# Damping-independent threshold with an orthogonal polariser

**Premises and conventions.** The free layer has volume $V$, saturation magnetisation $M_s$ and one uniform direction $\mathbf m$ with $|\mathbf m|=1$. Its plane is $xy$, its easy axis $x$. The polariser points along $\mathbf p=\hat{\mathbf z}$. With $B_k=\mu_0H_k>0$ for the in-plane anisotropy and $B_d>0$ for the effective field that holds $\mathbf m$ in the plane, the energy is

$$E=M_sV\left(\tfrac12B_d m_z^2-\tfrac12B_k m_x^2\right).$$

SI units are used, $e>0$ and $\gamma>0$. The current $I$ counts as positive when its torque drives $\mathbf m$ towards $+\hat{\mathbf z}$, and $I>0$ below. There is no applied field, no current-induced field, no field-like torque and no thermal fluctuation.

## Comment 1: where the factors of two go

**Problem.** A current $I$ delivers transverse angular momentum at the rate $(\hbar/2)\,\eta I/e$ when $\mathbf m\perp\mathbf p$, which defines the efficiency $\eta$. Express the torque as a field $b$, and find the current at which it equals the greatest in-plane anisotropy torque.

**Solution.** The layer carries angular momentum of magnitude $M_sV/\gamma$. Dividing the delivery rate by it gives the rate at which $\mathbf m$ turns, $\gamma b$, with

$$b=\frac{\hbar\,\eta I}{2eM_sV}.$$

The vector $\mathbf m\times(\mathbf p\times\mathbf m)$ is the part of $\mathbf p$ transverse to $\mathbf m$, so the torque term in $\dot{\mathbf m}$ is $\gamma b\,\mathbf m\times(\hat{\mathbf z}\times\mathbf m)$.

For $\mathbf m=(\cos\varphi,\sin\varphi,0)$ this term points along $\hat{\mathbf z}$. The anisotropy torque is

$$-\frac{dE}{d\varphi}=-\tfrac12M_sVB_k\sin2\varphi ,$$

a torque about the same axis. Its magnitude is greatest at $|\varphi|=\pi/4$, where it is $\tfrac12M_sVB_k$. The easy-plane term gives no torque at $m_z=0$. Equating the two torques,

$$\frac{\hbar}{2}\frac{\eta I_c}{e}=\frac{M_sVB_k}{2}\quad\Rightarrow\quad I_c=\frac{e\,\mu_0M_sVH_k}{\hbar\,\eta}.$$

The 2 from the electron's spin $\hbar/2$ cancels the 2 from $\sin\varphi\cos\varphi=\tfrac12\sin2\varphi$. In terms of the field $b$, the threshold is $b=B_k/2$.

## Comment 2: which static states exist

**Problem.** Find every static state on the whole sphere, not just in the plane, for constant $\eta$.

**Solution.** The equation of motion with Gilbert damping $\alpha>0$ is

$$\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf F+\alpha\,\mathbf m\times\dot{\mathbf m},\qquad \mathbf F=\mathbf B-b\,\hat{\mathbf z}\times\mathbf m,$$

where $\mathbf B=(B_km_x,0,-B_dm_z)$ follows from $E$. Setting $\dot{\mathbf m}=0$ removes the damping term and leaves $\mathbf m\times\mathbf F=0$, that is, $\mathbf F=\lambda\mathbf m$. Since $\mathbf F$ is linear in $\mathbf m$, this is an eigenvalue problem:

$$\begin{pmatrix}B_k&b&0\\-b&0&0\\0&0&-B_d\end{pmatrix}\mathbf m=\lambda\mathbf m .$$

Its characteristic polynomial is $(\lambda+B_d)(\lambda^2-B_k\lambda+b^2)$.

- The root $\lambda=-B_d$ belongs to the poles $\mathbf m=\pm\hat{\mathbf z}$, which are static at every current.
- The other roots are $\lambda=\tfrac12\left(B_k\pm\sqrt{B_k^2-4b^2}\right)$. They are real for $b\le B_k/2$, and then positive, so they never coincide with $-B_d$. Their eigenvectors lie in the plane.

For $0<b<B_k/2$ there are four in-plane static states, because each eigenvector counts with both signs. They merge in pairs at $b=B_k/2$. Above $I_c$ no in-plane static state exists, and the poles are the remaining static states.

The in-plane angles obey $\sin2\varphi=-2b/B_k$. Writing $\varphi=-\psi$, the state that starts at $+x$ moves along

$$\psi=\tfrac12\arcsin\frac{I}{I_c}$$

and reaches $\psi=\pi/4$ at $I_c$. The state that starts at $-x$ is this one turned by $\pi$, so one current polarity removes both at the same threshold.

## Comment 3: existence is not yet stability

**Problem.** A slow ramp follows a static state while that state is stable. Show that the branch from $\psi=0$ stays stable up to $I_c$ for every $\alpha>0$.

**Solution.** Taking $\mathbf m\times$ the equation of motion and using $\mathbf m\cdot\dot{\mathbf m}=0$ gives the explicit form

$$(1+\alpha^2)\dot{\mathbf m}=-\gamma\,\mathbf m\times\mathbf F-\alpha\gamma\,\mathbf m\times(\mathbf m\times\mathbf F).$$

Let $n=m_z$, let $\varphi$ be the azimuth, and let a prime denote $\gamma^{-1}(1+\alpha^2)\,d/dt$. With

$$K(\varphi)=B_d+B_k\cos^2\varphi,\qquad T(\varphi)=b+\tfrac12B_k\sin2\varphi,$$

the polar and azimuthal components of $\mathbf F$ are $n\sqrt{1-n^2}\,K$ and $-\sqrt{1-n^2}\,T$. Hence

$$n'=(1-n^2)(T-\alpha nK),\qquad \varphi'=-nK-\alpha T .$$

At a static in-plane state $n=0$ and $T=0$. Let $C=dT/d\varphi=B_k\cos2\psi$ there. Small deviations obey

$$\begin{pmatrix}\delta n\\ \delta\varphi\end{pmatrix}'=\begin{pmatrix}-\alpha K&C\\-K&-\alpha C\end{pmatrix}\begin{pmatrix}\delta n\\ \delta\varphi\end{pmatrix},$$

with trace $-\alpha(K+C)$ and determinant $(1+\alpha^2)KC$. For $0\le\psi<\pi/4$ both $K$ and $C$ are positive, so the trace is negative and the determinant positive: the state is asymptotically stable. On the partner branch, $\pi/4<\psi\le\pi/2$, $C$ is negative and the state is a saddle.

The branch ends where $C=0$, whatever the value of $\alpha$. In the limit of zero ramp rate the magnet therefore leaves the plane's static states at $I_c$, and $I_c$ contains no $\alpha$.

## Comment 4: the hidden premise on the efficiency

**Problem.** Let the efficiency depend on angle, so that $b$ is replaced by $b(1+\chi n)$ with a constant $\chi$. Does damping stay out of the threshold?

**Solution.** The in-plane static states have $n=0$, so their angles and the value of $I_c$ are unchanged, with $\eta$ taken at $\mathbf m\perp\mathbf p$. The linearised matrix becomes

$$\begin{pmatrix}\chi b-\alpha K&C\\-K-\alpha\chi b&-\alpha C\end{pmatrix}.$$

The determinant is still $(1+\alpha^2)KC$, but the trace is now $\chi b-\alpha(K+C)$. For $\chi\le0$ it stays negative. For $\chi>0$ the first term grows along the branch and $K+C$ falls, so the most demanding point is the end, where $b=B_k/2$, $C=0$ and $K=B_d+B_k/2$. The branch is stable for all $I<I_c$ if

$$\chi\le r,\qquad r=\frac{\alpha(2B_d+B_k)}{B_k}.$$

If $\chi>r$, the trace changes sign at a current below $I_c$, and that current depends on $\alpha$. Constant $\eta$, which means $\chi=0$, meets the condition for every $\alpha>0$.

## Comment 5: the threshold that does contain damping

**Problem.** For constant $\eta$, find when the poles are stable.

**Solution.** Near $+\hat{\mathbf z}$ take $m_x$ and $m_y$ as small variables. The explicit equation of motion gives, to first order,

$$m_x'=[\alpha(B_d+B_k)-b]\,m_x+(B_d+\alpha b)\,m_y,$$
$$m_y'=-(B_d+B_k+\alpha b)\,m_x+(\alpha B_d-b)\,m_y .$$

The trace is $\alpha(2B_d+B_k)-2b$. The determinant is $(1+\alpha^2)\left[b^2+B_d(B_d+B_k)\right]$, which is positive. The pole $+\hat{\mathbf z}$ is therefore asymptotically stable for $b>\alpha(B_d+B_k/2)$, or

$$I>I_p=\frac{eM_sV}{\hbar\eta}\,\alpha(2B_d+B_k)=r\,I_c ,$$

with the same $r$ as in Comment 4. At $-\hat{\mathbf z}$ the sign of $b$ in the trace is reversed, the trace is positive, and that pole is unstable for $I>0$.

Two different questions thus have two different answers. The in-plane states end at $I_c$, without $\alpha$. The pole gains stability at $I_p$, which is proportional to $\alpha$. If $r>1$, no static state is stable for $I_c<I<I_p$. If $r<1$, the pole is already stable when the in-plane states vanish.

## Comment 6: why the ramp has to be slow

**Problem.** Set $\alpha=0$ and $\chi=0$, start at rest at $+x$, and switch the current on in a step. Show that the magnet passes the saddle at a current below $I_c$.

**Solution.** With $\psi=-\varphi$ the equations of Comment 3 reduce to

$$n'=(1-n^2)\left(b-\tfrac12B_k\sin2\psi\right),\qquad \psi'=nK .$$

Dividing one by the other and integrating from $n=0$, $\psi=0$ gives

$$-\tfrac12\ln(1-n^2)=G(\psi)=\int_0^{\psi}\frac{b-\tfrac12B_k\sin2u}{B_d+B_k\cos^2u}\,du .$$

For $0\le\psi<\pi/2$ the integral is

$$G=\frac{b}{\sqrt{B_d(B_d+B_k)}}\arctan\!\left(\sqrt{\frac{B_d}{B_d+B_k}}\tan\psi\right)+\frac12\ln\frac{B_d+B_k\cos^2\psi}{B_d+B_k}.$$

The left side cannot be negative, so the magnet turns back where $G$ returns to zero. Between the start and the saddle at $\psi_s=\tfrac{\pi}{2}-\tfrac12\arcsin(2b/B_k)$, $G$ first rises and then falls. The saddle is passed if $G(\psi_s)>0$.

Because the integrand vanishes at $\psi_s$, the derivative of $G(\psi_s)$ with respect to $b$ is $\int_0^{\psi_s}du/K$, which is positive. As $b\to0$, $G(\psi_s)$ is negative. At $b=B_k/2$ the integrand is nowhere negative and $G(\psi_s)$ is positive. So $G(\psi_s)$ has a single zero, and it lies below $B_k/2$.

In the limit $B_k/B_d\to0$ the denominator is constant and the condition becomes $b\psi_s=\tfrac12B_k\sin^2\psi_s$. With $b=\tfrac12B_k\sin2\psi_s$ this is $\tan\psi_s=2\psi_s$. The root is $\psi_s=$ 1.17 rad, and the step threshold is $\sin2\psi_s=$ 0.725 times $I_c$. The formula for $I_c$ therefore belongs to the slow ramp.

## Comment 7: the CoFeB ellipse with a Co/Ni polariser

**Problem.** A model junction has an elliptical CoFeB free layer with axes of 100 nm and 60 nm and a thickness of 2 nm. The Co/Ni polariser enters through its perpendicular direction and through $\eta$. Assumed parameters are $M_s=$ 1200 kA/m, $B_k=$ 20 mT, $B_d=$ 1.2 T and a constant $\eta=$ 0.3. Find the slow-ramp threshold, its relation to the energy barrier at 300 K, and the effect of damping for assumed $\alpha=$ 0.005, 0.01 and 0.02.

**Solution.** The volume is the ellipse area times the thickness, $V=$ 9420 nm³. The threshold is

$$I_c=\frac{eM_sVB_k}{\hbar\eta},$$

which gives 1.15 mA, or a current density of 2.43 × 10¹¹ A/m².

Any path from $+x$ to $-x$ crosses $m_x=0$, where the energy is lowest at $\pm y$. The barrier is therefore $E_b=\tfrac12M_sVB_k$, and

$$I_c=\frac{2e}{\hbar\eta}\,E_b .$$

Here $E_b=$ 0.706 eV, which is 27.3 $k_BT$. At fixed $\eta$, raising the barrier by a factor raises the slow-ramp threshold by the same factor.

The damping constant enters through the pole current $I_p=rI_c$:

| $\alpha$ | $I_c$ (mA) | $r$ | $I_p$ (mA) |
|---|---|---|---|
| 0.005 | 1.15 | 0.605 | 0.693 |
| 0.01 | 1.15 | 1.21 | 1.39 |
| 0.02 | 1.15 | 2.42 | 2.77 |

The second column does not change. In the first row $r<1$, so above $I_c$ the state $+\hat{\mathbf z}$ is static and stable. In the other two rows $r>1$, and between $I_c$ and $I_p$ the magnetisation has no stable static state.

The damping constant $\alpha$ is varied in the plot of $I_c$ and $I_p$, with the junction's volume, $M_s$, $B_k=$ 20 mT, $B_d=$ 1.2 T and $\eta=$ 0.3 held fixed. The level line $I_c$ and the rising line $I_p$ cross at $\alpha=$ 0.00826, where $r=1$. To the right of the crossing, the wedge between them is the range of currents without a stable static state, and it widens with damping.

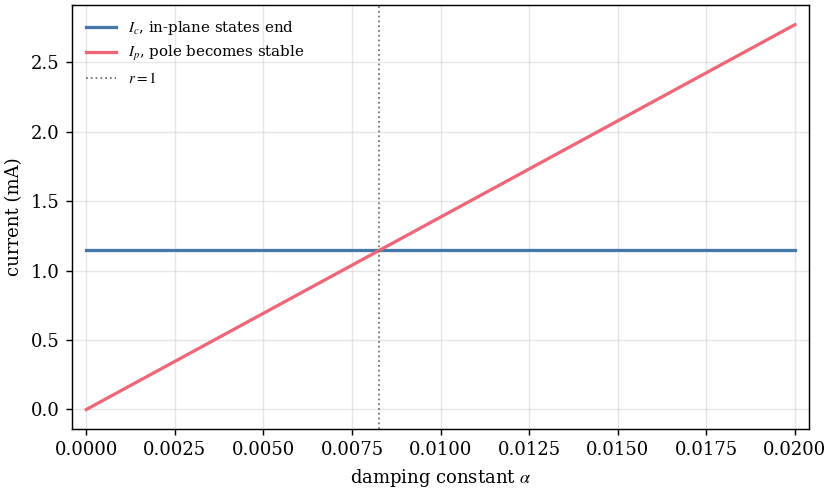

For a current step at $\alpha=0$, the full condition $G(\psi_s)=0$ with these fields gives 0.831 mA, which is 0.726 of the slow-ramp value.

These numbers are the model's. Within its premises, the current at which a slow ramp removes the in-plane states is set by $M_s$, $V$, $H_k$ and $\eta$:

$$I_c=\frac{e\,\mu_0M_sVH_k}{\hbar\,\eta}.$$